Dear colleague,

A crystal face in contact with its melt can be classed as rough or faceted by a single number, $\alpha$. The six problems below derive this number and its threshold in a one-layer mean-field model, and then apply them to the (111) and (100) faces of the silicon lattice.

The premises are these. The interface is at the melting temperature $T_m$. Below it the crystal is complete; on top lies one slice with $N$ sites, of which a fraction $x$ is solid and the rest is melt; above the slice everything is melt. Energies are counted from the melt: each pair of solid nearest neighbours lowers the energy by $\phi>0$, and all other pairs contribute zero. A bulk atom has $\nu$ nearest neighbours, of which $\eta_1$, averaged over the slice, lie in its own slice and the others in the two adjacent slices. Freezing changes no volume, and each atom that freezes gives up the entropy $L/T_m$, where $L$ is the latent heat per atom. The solid atoms are distributed at random over the slice, and $N$ is large. I write $\Delta F$ for the free energy relative to the fully molten slice.

\section*{Problem 1: The bond term}

Find the free energy of the slice before the entropy of arrangement is included.

\textbf{Solution.} In the bulk each bond is shared by two atoms, so freezing one atom releases
\begin{equation}
L=\frac{\nu\phi}{2}. \label{eq:latent}
\end{equation}
The slice has $N\eta_1/2$ internal bonds. A further $N(\nu-\eta_1)$ bonds leave it, and by translation symmetry half of them go down. A downward bond ends on a solid atom, so it counts with probability $x$. An internal bond needs two solid atoms and counts with probability $x^2$. The energy is therefore
\begin{equation}
\Delta E=-\phi N\left[\frac{\nu-\eta_1}{2}\,x+\frac{\eta_1}{2}\,x^2\right].
\end{equation}
The entropy given up on freezing adds $T_m\,(NxL/T_m)=NxL$. With $\phi=2L/\nu$ from (\ref{eq:latent}), the sum is
\begin{equation}
\Delta E+NxL=NL\,\frac{\eta_1}{\nu}\,x(1-x). \label{eq:bond}
\end{equation}
The bonds to the crystal below have cancelled against part of the entropy loss. What remains is the cost of missing neighbours within the slice, and it vanishes for an empty and for a full slice.

\section*{Problem 2: The entropy of arrangement}

Add the entropy of placing $Nx$ solid atoms on $N$ sites.

\textbf{Solution.} The number of arrangements is
\begin{equation}
W=\frac{N!}{(Nx)!\,(N-Nx)!}.
\end{equation}
Stirling's formula, $\ln n!=n\ln n-n+O(\ln n)$, gives for large $N$
\begin{equation}
-\frac{\ln W}{N}\to x\ln x+(1-x)\ln(1-x).
\end{equation}
Adding $-kT_m\ln W$ to (\ref{eq:bond}) and dividing by $NkT_m$ yields
\begin{equation}
f(x)=\frac{\Delta F}{NkT_m}=\alpha x(1-x)+x\ln x+(1-x)\ln(1-x), \label{eq:f}
\end{equation}
\begin{equation}
\alpha=\frac{L}{kT_m}\,\frac{\eta_1}{\nu}. \label{eq:alpha}
\end{equation}
This $\alpha$ is the Jackson factor. Exchanging $x$ and $1-x$ leaves $f$ unchanged.

\section*{Problem 3: The threshold}

Find the number of minima of $f$ for every $\alpha\ge 0$.

\textbf{Solution.} Differentiation gives
\begin{equation}
f'(x)=\alpha(1-2x)+\ln\frac{x}{1-x}. \label{eq:slope}
\end{equation}
Put $m=1-2x$, so that $-1<m<1$. The logarithm becomes $-2\,\mathrm{artanh}\,m$, and for $m\neq 0$
\begin{equation}
f'=m\,[\alpha-g(m)],\qquad
g(m)=\frac{2\,\mathrm{artanh}\,m}{m}=2\left(1+\frac{m^2}{3}+\frac{m^4}{5}+\cdots\right). \label{eq:g}
\end{equation}
All coefficients of the series are positive. Hence $g$ rises strictly from 2 to infinity as $m$ goes from 0 to 1.

For $\alpha\le 2$ the bracket is negative for every $m\neq 0$. The slope is then negative for $x<1/2$ and, by symmetry, positive for $x>1/2$. The function has one minimum, at $x=1/2$.

For $\alpha>2$ there is one positive root $m_*$ of $g(m)=\alpha$, or equivalently of
\begin{equation}
m_*=\tanh\frac{\alpha m_*}{2}. \label{eq:tanh}
\end{equation}
As $x$ grows from 0, $f$ falls until $x_-=(1-m_*)/2$ and then rises until $x=1/2$. The other half is the mirror image. There are two equally deep minima, at $x_-$ and $1-x_-$, with a maximum between them.

I call the face rough when the half-filled slice is the single minimum, and faceted when there are two minima:
\begin{equation}
\alpha\le 2:\ \mbox{rough},\qquad \alpha>2:\ \mbox{faceted}. \label{eq:crit}
\end{equation}

\section*{Problem 4: The minima at large $\alpha$}

Show that $x_-$ approaches $e^{-\alpha}$, and find the first correction.

\textbf{Solution.} Setting (\ref{eq:slope}) to zero gives
\begin{equation}
x_-e^{\alpha}=(1-x_-)\,e^{2\alpha x_-}. \label{eq:implicit}
\end{equation}
As $\alpha\to\infty$, the equation $g(m_*)=\alpha$ forces $m_*\to 1$, so $x_-\to 0$. The product $\alpha x_-$ also vanishes, because the zero of (\ref{eq:slope}) can be written as
\begin{equation}
\alpha x_-=\frac{x_-}{1-2x_-}\,\ln\frac{1-x_-}{x_-}\to 0.
\end{equation}
The right side of (\ref{eq:implicit}) thus tends to 1, and $x_-e^{\alpha}\to 1$. Inserting $x_-\approx e^{-\alpha}$ on the right and expanding gives
\begin{equation}
x_-=e^{-\alpha}\left[1+(2\alpha-1)e^{-\alpha}+O(\alpha^2e^{-2\alpha})\right]. \label{eq:asym}
\end{equation}
For $\alpha=8$, the numerical root of (\ref{eq:slope}) gives $x_-e^{\alpha}=1.0051$, while the first two terms in the bracket of (\ref{eq:asym}) give 1.0050. By symmetry the second minimum approaches $1-e^{-\alpha}$. One slice is then almost empty or almost full, which is the flat face of the model.

\section*{Problem 5: Counting neighbours on the two faces}

Silicon is compiled with the diamond structure (Wing 2021). Find $\eta_1/\nu$ for its (111) and (100) faces. As a common convention, let a slice be one lattice-plane spacing thick, so that it holds two atomic layers, paired such that $\eta_1$ is largest.

\textbf{Solution.} With cubic lattice constant $a$, an atom of one sublattice has its four neighbours at
\begin{equation}
\frac{a}{4}(1,1,1),\quad \frac{a}{4}(1,-1,-1),\quad \frac{a}{4}(-1,1,-1),\quad \frac{a}{4}(-1,-1,1),
\end{equation}
and an atom of the other sublattice has them at the opposite vectors. Hence $\nu=4$.

Along $[111]$ the neighbours of the first atom lie at heights $3,-1,-1,-1$ in units of $a/(4\sqrt3)$. Pairing its layer with the close layer below puts three bonds inside the slice and leaves one outside. The same count holds for the atoms of the other layer, so $\eta_1=3$. The other pairing would give $\eta_1=1$.

Along $[100]$ the heights are $1,1,-1,-1$ in units of $a/4$. Either pairing puts two bonds inside the slice, so $\eta_1=2$. The results are
\begin{equation}
\left(\frac{\eta_1}{\nu}\right)_{111}=\frac34,\qquad
\left(\frac{\eta_1}{\nu}\right)_{100}=\frac12. \label{eq:geom}
\end{equation}

\section*{Problem 6: Si(111) versus Si(100) against the melt}

For which values of $s=L/(kT_m)$ is the (111) face faceted while the (100) face is rough? Evaluate both faces for a model crystal with the silicon lattice and an assumed $s=3.6$.

\textbf{Solution.} Equations (\ref{eq:alpha}) and (\ref{eq:geom}) give $\alpha_{111}=3s/4$ and $\alpha_{100}=s/2$. The criterion (\ref{eq:crit}) demands $3s/4>2$ and $s/2\le 2$, that is
\begin{equation}
\frac83<s\le 4. \label{eq:window}
\end{equation}
The assumed $s$ lies in this window. Solving (\ref{eq:tanh}) for the (111) face gives the following values for the model crystal.

\begin{center}
\begin{tabular}{lccl}
Face & $\eta_1$ & $\alpha$ & Solid fraction $x$ at the minima \\ \hline
(111) & 3 & 2.70 & 0.107 and 0.893 \\
(100) & 2 & 1.80 & $1/2$
\end{tabular}
\end{center}

On the (111) face the half-filled slice lies above the two minima by
\begin{equation}
f(1/2)-f(x_-)=0.064,
\end{equation}
in units of $kT_m$ per site. This face is faceted, though not perfectly flat: a fraction 0.107 of the sites is solid in the nearly empty slice. The leading estimate $e^{-\alpha}$ would give 0.0672, so at this $\alpha$ you should take the minima from (\ref{eq:tanh}).

On the (100) face the half-filled slice is itself the minimum, and the face is rough. A slice of a single (100) atomic layer gives the same verdict: it has no bonds within itself, so $\eta_1=0$ and $\alpha=0$, which is again below the threshold.

Two equally deep minima flank a hump at $x=1/2$ on the curve of the (111) face, while the curve of the (100) face has a single minimum there. The curves show $f(x)$ from (\ref{eq:f}) for the model crystal with $s=3.6$, that is, $\alpha=2.70$ for (111) and $\alpha=1.80$ for (100). Between them lies the threshold curve for $\alpha=2$, whose single minimum is noticeably flatter.

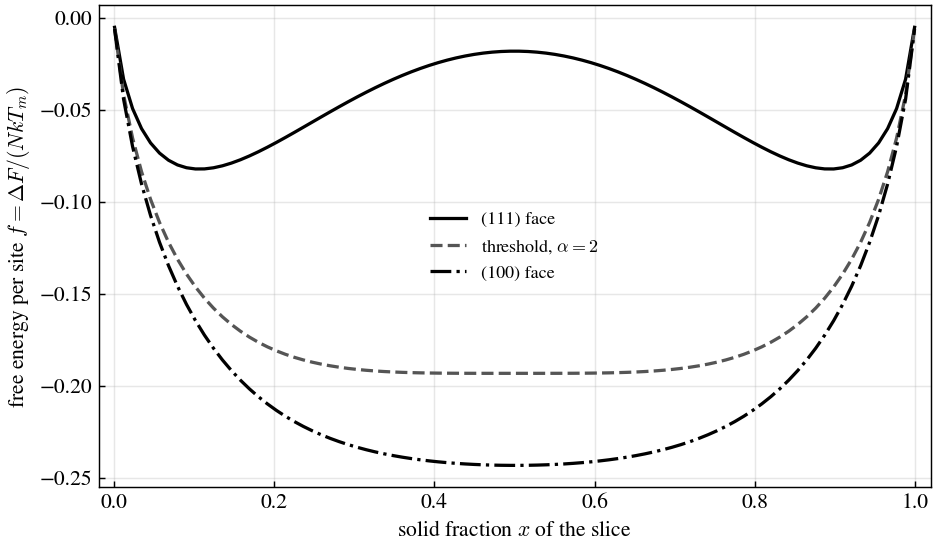

Both faces share the same $s$ and the same melt. Their different character in the model comes from the bond count alone: three of four bonds lie within the (111) slice, and two of four within the (100) slice.